## Neutral depletion and $T_e$: margin comments on the fixed $h$ factor

**What is held fixed.** Take a quasineutral plasma between walls at $x=\pm L$, with thin sheaths, cold singly charged ions of mass $M$, and Boltzmann electrons of mean density $n_e$ and uniform temperature $T_e$ (in volts). The gas is at rest and its density $n_g$ is taken as uniform. At fixed gas temperature $T_g$ and total pressure $p=n_gk_BT_g+n_eeT_e$,

$$n_g=n_{g0}(1-a),\qquad a=\frac{n_eeT_e}{p},\qquad n_{g0}=\frac{p}{k_BT_g}.$$

The ionisation frequency is $\nu_{iz}=n_gK_0\exp(-E_{iz}/T_e)$, with constant $K_0$.

**Where $h$ enters.** Write the flux to each wall as $hn_eu_B$, with $u_B=\sqrt{eT_e/M}$, so that $h$ refers to the mean density. With the walls as the sole loss, the steady particle balance is

$$\nu_{iz}L=hu_B.\tag{1}$$

Put $t=\delta T_e/T_e$ and $\epsilon=E_{iz}/T_e$, and expand about the undepleted state. To first order in $a$, the logarithm of (1) gives

$$\left(\epsilon-\tfrac12\right)t=a+\delta\ln h.\tag{2}$$

Fixing $h$ deletes the last term and leaves $t_0=a/(\epsilon-\tfrac12)$.

**What $h$ depends on.** Let ions be born at rest and suffer drag at the frequency $\nu_m=n_gK_m$, with constant $K_m$. The local density $n$ and ion velocity $u$ obey

$$(nu)'=\nu_{iz}n,\qquad uu'=-u_B^2\,\frac{n'}{n}-(\nu_m+\nu_{iz})u,$$

where primes denote $d/dx$. Eliminating $n'/n$, with $U=u/u_B$, $\beta=\nu_m/\nu_{iz}$ and $b=1+\beta$, gives

$$(1-U^2)\,U'=\frac{\nu_{iz}}{u_B}\,(1+bU^2).$$

Integrate from the centre ($U=0$) to the sheath edge ($U=1$) and compare with (1):

$$h=\int_0^1\frac{1-U^2}{1+bU^2}\,dU=\frac{1+b}{b^{3/2}}\arctan\sqrt b-\frac1b.\tag{3}$$

**The missing term.** The gas density cancels from $\beta$, so $\delta\ln\beta=-\epsilon t$ and $\delta\ln h=s\epsilon t$, where

$$s=-\frac{d\ln h}{d\ln\beta}=\frac{\beta\left[(3+b)\arctan\sqrt b-3\sqrt b\right]}{2b^{5/2}h}.$$

Equation (2) becomes

$$\boxed{\frac{\delta T_e}{T_e}=\frac{a}{(1-s)\epsilon-\tfrac12}}\tag{4}$$

The ratio $t/t_0$ is independent of $a$: weak depletion does not justify fixing $h$.

**How far it can go.** By (3), $h$ falls with $b$, while

$$\sqrt b\,h=\int_0^{\sqrt b}\frac{1-y^2/b}{1+y^2}\,dy$$

grows. Hence $0<s<\tfrac12$, and for $\epsilon>1$

$$t_0<t<\frac{2a}{\epsilon-1}.$$

The fixed-$h$ result is the collisionless limit $\beta\to0$. The upper bound is approached as $\beta\to\infty$, where $h\simeq\pi/(2\sqrt\beta)$.

**Its size in atomic hydrogen.** Take $p$ = 20 mTorr, $n_e$ = 3 × 10¹⁷ m$^{-3}$ and $M$ = 1.008 amu, and expand about $T_e$ = 4 V, so that $a$ = 0.0721. Assume for the model $E_{iz}$ = 13.6 V, $T_g$ = 600 K, $L$ = 5 cm and $K_m$ = 5 × 10⁻¹⁵ m$^3$/s, with $K_0$ chosen so that the undepleted gas satisfies (1) at this $T_e$. Multiplying (1) by $\beta$ gives $\beta h(\beta)=\nu_mL/u_B$ = 4.11, whose root is $\beta$ = 13.8, with $h$ = 0.298 and $s$ = 0.327.

| Treatment, first order in $a$ | $\delta T_e/T_e$ (%) | $\delta T_e$ (V) |
|---|---|---|
| Fixed $h$ | 2.49 | 0.099 |
| Varying $h$, equation (4) | 4.03 | 0.161 |
| Upper bound | 6.01 | 0.240 |

In this model the 7.2 % depletion raises $h$ by 4.5 %. Ionisation must make up this extra wall loss too, so the temperature rise exceeds the fixed-$h$ value by 62 %.

The temperature rise climbs steadily from the fixed-$h$ value at $\beta\ll1$ towards the upper bound at large $\beta$, as the plot of (4) against $\beta$ at fixed $a$ = 0.0721 and $\epsilon$ = 3.4 shows. The hydrogen example, at $\beta$ = 13.8, lies in the crossover, where neither limit is a good approximation.

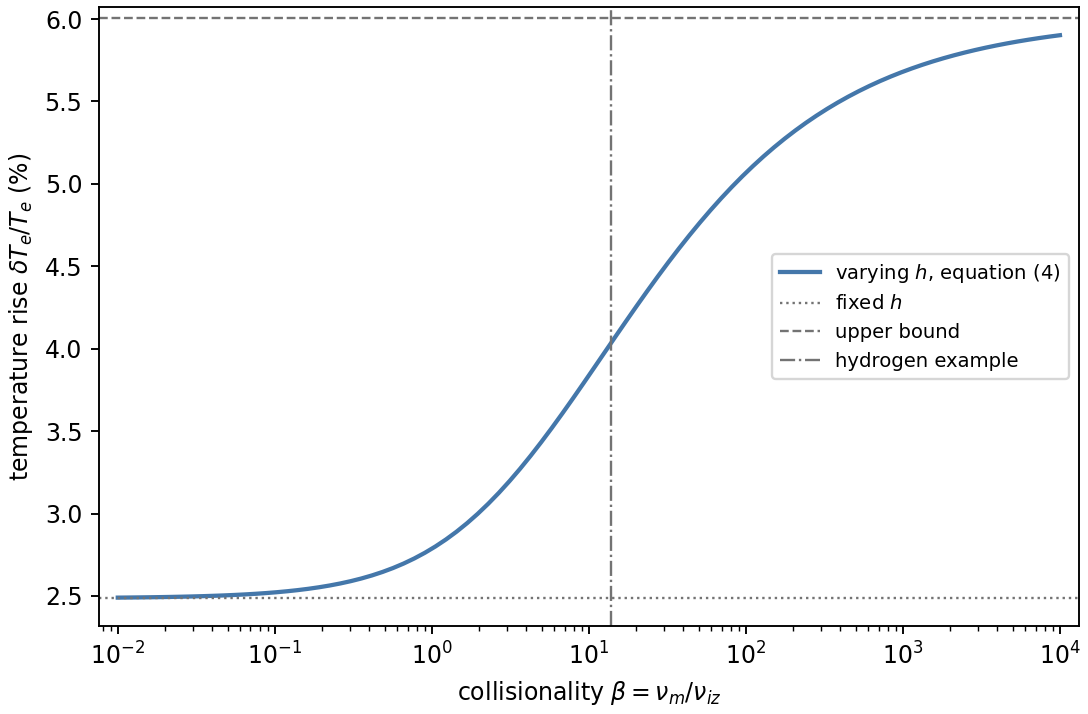

